# Sum rule for the degree of rate control

## Definition and statement

A surface mechanism consists of steps $i=1,\dots,n$. Step $i$ has a forward rate constant $k_i$, an equilibrium constant $K_i$, and hence a reverse rate constant $k_i/K_i$. For a steady net rate $r\neq0$, the **degree of rate control** of step $i$ is

$$X_i=\frac{k_i}{r}\,\frac{\partial r}{\partial k_i}=\frac{\partial\ln|r|}{\partial\ln k_i}.\tag{1}$$

The derivative is taken at fixed temperature, fixed partial pressures, fixed equilibrium constants and fixed $k_j$ for $j\neq i$. The coverages are allowed to move to their new steady values.

Holding $K_i$ fixed means that the forward and reverse constants of the step are multiplied by the same factor $\lambda$. In transition-state theory both contain the factor $\exp(-G_i^\ddagger/k_BT)$, where $G_i^\ddagger$ is the free energy of the transition state. The change therefore amounts to lowering $G_i^\ddagger$ by $k_BT\ln\lambda$ while the free energies of gases and adsorbed states stay as they are.

Under the four premises listed with the general proof below, the degrees of rate control of all steps obey the sum rule

$$\sum_{i=1}^{n}X_i=1.\tag{2}$$

## The smallest model: one kind of site, two steps

Two steps are the fewest that can share control, and two states of a site are the fewest that give a variable coverage. We take an assumed mechanism of this size for silicon deposition from a chloride precursor. A site is either free, $\ast$, or passivated by two chlorine atoms, $\mathrm{Cl_2^{\ast}}$. Step 1 deposits silicon and passivates the site, and step 2 removes the ligands:

$$\text{step 1:}\quad \mathrm{SiCl_2(g)}+\ast\;\rightleftharpoons\;\mathrm{Si(s)}+\mathrm{Cl_2^{\ast}}$$

$$\text{step 2:}\quad \mathrm{Cl_2^{\ast}}+\mathrm{H_2(g)}\;\rightleftharpoons\;\ast+2\,\mathrm{HCl(g)}$$

The model has these premises:

- The sites are equivalent and independent. Each is renewed on top of the deposited silicon, so their number is constant.
- Solid silicon has activity 1.
- The temperature and the partial pressures at the surface are constant.
- Each step follows the law of mass action as written.

Let $\theta$ be the fraction of passivated sites. The net rates of the steps per site, counted positive from left to right, are

$$r_1=a_1(1-\theta)-b_1\theta,\qquad r_2=a_2\theta-b_2(1-\theta),\tag{3}$$

with the forward frequencies $a_i$ and reverse frequencies $b_i$

$$a_1=k_1p_{\mathrm{SiCl_2}},\qquad b_1=\frac{k_1}{K_1},\qquad a_2=k_2p_{\mathrm{H_2}},\qquad b_2=\frac{k_2\,p_{\mathrm{HCl}}^2}{K_2}.\tag{4}$$

In this convention $K_1$ is an inverse pressure and $K_2$ is a pressure. Both $a_i$ and $b_i$ are proportional to $k_i$ at fixed $K_i$. We abbreviate

$$s_1=a_1+b_1,\qquad s_2=a_2+b_2,\qquad D=s_1+s_2,\qquad N=a_1a_2-b_1b_2 .$$

### Steady state

Step 1 creates passivated sites and step 2 removes them, so

$$\frac{d\theta}{dt}=r_1-r_2=(a_1+b_2)-D\theta .$$

Since $D>0$, any initial coverage relaxes with time constant $1/D$ to a single steady value. There $r_1=r_2=r$, the number of silicon atoms deposited per site and unit time. Inserting the steady coverage in Eq. (3) gives

$$\theta=\frac{a_1+b_2}{D},\qquad r=\frac{a_1(b_1+a_2)-b_1(a_1+b_2)}{D}=\frac{N}{D}.\tag{5}$$

The numerator can be written $N=a_1a_2(1-z)$, where

$$z=\frac{b_1b_2}{a_1a_2}=\frac{p_{\mathrm{HCl}}^2}{K_1K_2\,p_{\mathrm{SiCl_2}}\,p_{\mathrm{H_2}}}.$$

The film grows for $z<1$ and is etched for $z>1$. Because $z$ contains neither $k_1$ nor $k_2$, the variation in Eq. (1) cannot change the direction of the reaction.

### Degrees of rate control

Multiply $k_1$ by $\lambda_1$ and $k_2$ by $\lambda_2$ at fixed $K_1$ and $K_2$. Each term of $N$ contains one frequency from each step, so Eq. (5) becomes

$$r(\lambda_1,\lambda_2)=\frac{\lambda_1\lambda_2N}{\lambda_1s_1+\lambda_2s_2}.\tag{6}$$

The logarithmic derivative with respect to $\lambda_i$ at $\lambda_1=\lambda_2=1$ is $X_i$. The numerator contributes 1 and the denominator contributes $-s_i/D$:

$$X_1=1-\frac{s_1}{D}=\frac{s_2}{D},\qquad X_2=1-\frac{s_2}{D}=\frac{s_1}{D}.\tag{7}$$

Their sum is $(s_1+s_2)/D=1$, which is Eq. (2). This holds for growth and for etching. At $z=1$ the net rate vanishes and Eq. (1) is undefined.

Both $X_i$ lie between 0 and 1, and the step with the smaller sum of forward and reverse frequencies has the larger share of control. For a growing film, the mean time per deposited atom on a site is

$$\frac1r=\frac{s_2}{N}+\frac{s_1}{N}.$$

The first term is proportional to $1/k_1$ and independent of $k_2$, and the second is proportional to $1/k_2$ and independent of $k_1$. By Eq. (7), $X_1$ and $X_2$ are the fractions of this time that the two terms contribute.

Differentiating the steady coverage in the same way gives

$$\frac{\partial\theta}{\partial\ln k_1}=\frac{r}{D},\qquad\frac{\partial\theta}{\partial\ln k_2}=-\frac{r}{D}.\tag{8}$$

The two shifts cancel when both steps are accelerated by the same factor.

## The model in numbers

We set the temperature to 1200 K and the partial pressures to 10 Pa of SiCl₂, 10000 Pa of H₂ and 100 Pa of HCl. The four constants below are assumed values for this temperature, so all numerical results on this page belong to the model.

| Step | Assumed $k_i$ | Assumed $K_i$ | $a_i$ (s⁻¹) | $b_i$ (s⁻¹) | $s_i$ (s⁻¹) |
|---|---|---|---|---|---|
| 1 | 30 Pa⁻¹ s⁻¹ | 0.5 Pa⁻¹ | 300 | 60 | 360 |
| 2 | 0.01 Pa⁻¹ s⁻¹ | 2 Pa | 100 | 50 | 150 |

At this reference point $D$ = 510 s⁻¹, the coverage is 0.686, and the rate is 52.9 atoms per site and second. Equation (7) gives $X_1$ = 0.294 and $X_2$ = 0.706, so ligand removal has the larger share of control.

Changing the precursor pressure with all other inputs fixed redistributes the control:

| $p_{\mathrm{SiCl_2}}$ (Pa) | $z$ | $\theta$ | $r$ (s⁻¹) | $X_1$ | $X_2$ | $X_1+X_2$ |
|---|---|---|---|---|---|---|
| 0.5 | 2 | 0.289 | −6.67 | 0.667 | 0.333 | 1.000 |
| 2 | 0.500 | 0.407 | 11.1 | 0.556 | 0.444 | 1.000 |
| 10 | 0.100 | 0.686 | 52.9 | 0.294 | 0.706 | 1.000 |
| 100 | 0.0100 | 0.950 | 92.5 | 0.047 | 0.953 | 1.000 |

The first row lies below the equilibrium pressure of 1 Pa, at which $z=1$, and describes etching. The steps share control equally when $s_1=s_2$, that is at $p_{\mathrm{SiCl_2}}=(s_2-b_1)/k_1$ = 3 Pa. As the precursor pressure tends to infinity, $\theta\to1$, $r\to a_2$ and $X_2\to1$.

Compared with $X_2$, the share $X_1$ is larger below $p_{\mathrm{SiCl_2}}$ = 3 Pa and smaller above it, as the plot of Eq. (7) shows with all other inputs at their reference values. What step 1 loses, step 2 gains, so the sum stays at 1. Both curves join smoothly across the equilibrium pressure of 1 Pa, where etching gives way to growth and Eq. (1) itself is undefined.

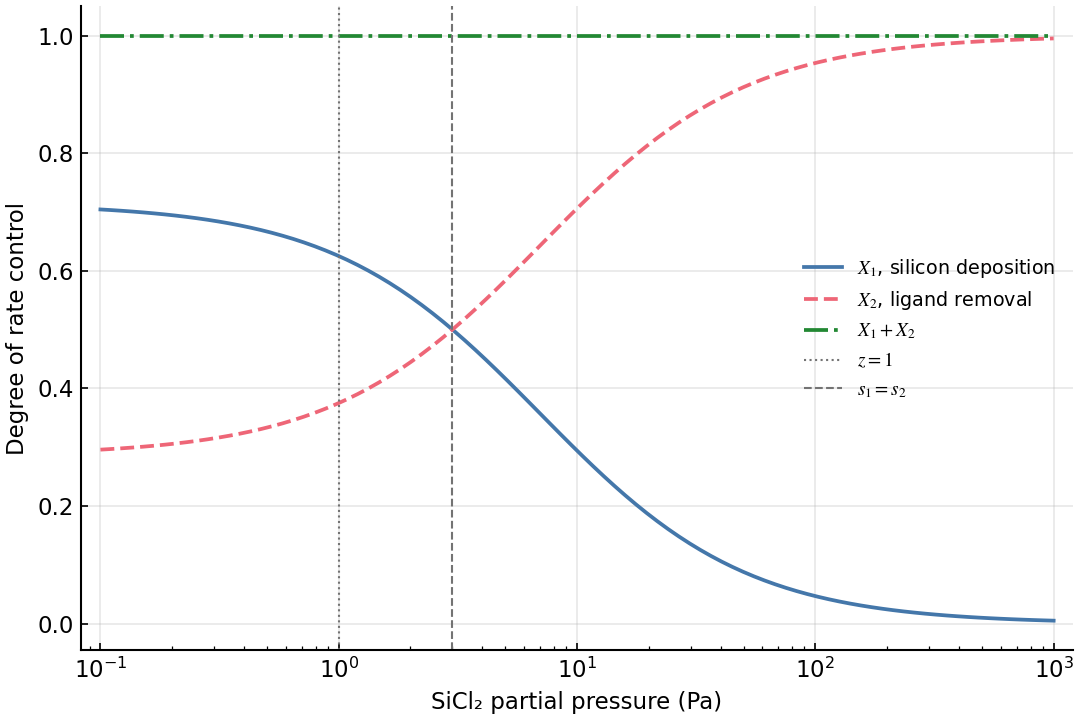

### Finite changes

Combining Eqs. (6) and (7) gives the response of the model to changes of any size:

$$\frac{r(\lambda_1,\lambda_2)}{r(1,1)}=\left(\frac{X_1}{\lambda_1}+\frac{X_2}{\lambda_2}\right)^{-1}.\tag{9}$$

Doubling a rate constant corresponds to lowering its transition state by $k_BT\ln2$ = 71.7 meV. At the reference point, doubling $k_1$ multiplies the rate by 1.17, and doubling $k_2$ multiplies it by 1.55. Doubling both multiplies it by $2/(X_1+X_2)=2$. If $k_1$ alone grows without bound, the gain tends to $1/X_2$ = 1.42. For $k_2$ alone it tends to $1/X_1$ = 3.40.

## The general statement

Let $\boldsymbol\theta=(\theta_1,\dots,\theta_m)$ be the coverages that remain independent after the site balances have been used. The premises are:

1. The net rate of each step has the form $r_i=k_if_i(\boldsymbol\theta)$. The function $f_i$ is continuously differentiable and may depend on temperature, pressures and equilibrium constants, but not on any $k_j$.
2. The coverages are steady: $B_\alpha\equiv\sum_i\nu_{\alpha i}k_if_i(\boldsymbol\theta)=0$ for each adsorbed species $\alpha$. Here $\nu_{\alpha i}$ is the number of that species produced by step $i$, negative if it is consumed.
3. The Jacobian matrix $\partial B_\alpha/\partial\theta_\beta$ is nonsingular at this steady state.
4. The rate of interest is $r=\sum_i\mu_ir_i$ with constant stoichiometric numbers $\mu_i$, and it is nonzero.

By the implicit function theorem, premises 1 to 3 make the steady state a locally unique, differentiable function $\boldsymbol\theta(\mathbf k)$ of the rate constants $\mathbf k=(k_1,\dots,k_n)$.

Now multiply every $k_i$ by the same $\lambda$, close to 1. Each $B_\alpha$ is multiplied by $\lambda$, so the coverages that made it vanish still do. Local uniqueness then gives $\boldsymbol\theta(\lambda\mathbf k)=\boldsymbol\theta(\mathbf k)$. Every $f_i$ keeps its value, every $r_i$ is multiplied by $\lambda$, and premise 4 gives

$$r(\lambda\mathbf k)=\lambda\,r(\mathbf k).\tag{10}$$

The rate is thus homogeneous of degree one in the rate constants. Differentiating Eq. (10) with respect to $\lambda$ at $\lambda=1$ yields Euler's relation

$$\sum_ik_i\frac{\partial r}{\partial k_i}=r,$$

and division by $r$ proves Eq. (2). The same differentiation applied to the coverages gives

$$\sum_i\frac{\partial\theta_\alpha}{\partial\ln k_i}=0.\tag{11}$$

Each part of the proof has its counterpart in the two-step model:

| General mechanism | Two-step model |
|---|---|
| Balance $B_\alpha=0$ | $(a_1+b_2)-D\theta=0$ |
| Nonsingular Jacobian | $-D\neq0$ |
| Coverages of degree zero in $\mathbf k$ | $a_1+b_2$ and $D$ are both of degree one |
| Rate of degree one, Eq. (10) | $N$ is of degree two and $D$ of degree one |
| Coverage shifts sum to zero, Eq. (11) | Eq. (8) |
| Sum rule, Eq. (2) | Eq. (7) |

## Three variations on the model

### Varying the forward constants alone

Define $Y_i=\partial\ln|r|/\partial\ln a_i$ with the reverse frequencies held fixed. This variation changes $K_i$, and so differs from Eq. (1). From $r=N/D$,

$$Y_i=\frac{1}{1-z}-\frac{a_i}{D},\qquad Y_1+Y_2=1+\frac{2z}{1-z}+\frac{b_1+b_2}{D}.$$

For $0<z<1$ the sum exceeds 1, and at the reference point it is 1.44. The reverse frequencies contribute

$$\frac{\partial\ln|r|}{\partial\ln b_i}=-\frac{z}{1-z}-\frac{b_i}{D}.$$

Adding this to $Y_i$ gives $1-s_i/D=X_i$. Fixing $K_i$ in Eq. (1) is what includes both directions of each step in the sum.

### Interacting sites

To describe repulsion between passivated sites, replace their activity $\theta$ by $\theta e^{\gamma\theta}$ with $\gamma>0$ in both steps:

$$r_1=a_1(1-\theta)-b_1\theta e^{\gamma\theta},\qquad r_2=a_2\theta e^{\gamma\theta}-b_2(1-\theta).$$

The difference $r_1-r_2$ falls monotonically from a positive value at $\theta=0$ to a negative value at $\theta=1$, so there is one steady state. Define the slopes at that state,

$$\sigma_1=-\frac{\partial r_1}{\partial\theta}=a_1+b_1(1+\gamma\theta)e^{\gamma\theta},\qquad\sigma_2=\frac{\partial r_2}{\partial\theta}=b_2+a_2(1+\gamma\theta)e^{\gamma\theta}.$$

Differentiating the balance $\lambda_1r_1=r_2$ at $\lambda_1=1$ gives $d\theta/d\lambda_1=r/(\sigma_1+\sigma_2)$. The rate $r=r_2$ changes by $\sigma_2$ times this amount. With the same argument for step 2,

$$X_1=\frac{\sigma_2}{\sigma_1+\sigma_2},\qquad X_2=\frac{\sigma_1}{\sigma_1+\sigma_2}.$$

For an assumed $\gamma$ = 2 at the reference pressures, the steady coverage is 0.464, with $X_1$ = 0.476 and $X_2$ = 0.524. The interaction changes the shares and leaves their sum at 1, as premise 1 allows nonlinear functions $f_i$.

### A competing step

Return to independent sites and add an irreversible step ($1/K_3=0$) that passivates a site without depositing silicon:

$$\text{step 3:}\quad\mathrm{Cl_2(g)}+\ast\;\to\;\mathrm{Cl_2^{\ast}},\qquad r_3=w(1-\theta),\qquad w=k_3p_{\mathrm{Cl_2}}.$$

The balance is now $r_1+r_3=r_2$, and the deposition rate is $r=r_1$. Solving gives

$$\theta=\frac{a_1+b_2+w}{D+w},\qquad r=\frac{N-b_1w}{D+w}.$$

Since $N\propto k_1k_2$ and $b_1w\propto k_1k_3$, the logarithmic derivatives for $r\neq0$ are

$$X_1=\frac{s_2+w}{D+w},\qquad X_2=\frac{N}{N-b_1w}-\frac{s_2}{D+w},\qquad X_3=-\frac{b_1w}{N-b_1w}-\frac{w}{D+w}.$$

In the sum, the terms over $D+w$ cancel and the terms over $N-b_1w$ add to 1. Whenever the film grows, $N-b_1w>0$ and $X_3$ is negative: accelerating step 3 slows the deposition.

For an assumed $w$ = 200 s⁻¹ at the reference pressures, the rate falls to 21.1 s⁻¹. The degrees of rate control are $X_1$ = 0.493, $X_2$ = 1.589 and $X_3$ = -1.082, with sum 1.000. Steps 1 and 2 alone add to 2.082, so the sum in Eq. (2) has to include steps that form no product. With $X_2>1$ and $X_3<0$, this mechanism also shows that the four premises fix the sum without confining the individual $X_i$ to the interval from 0 to 1.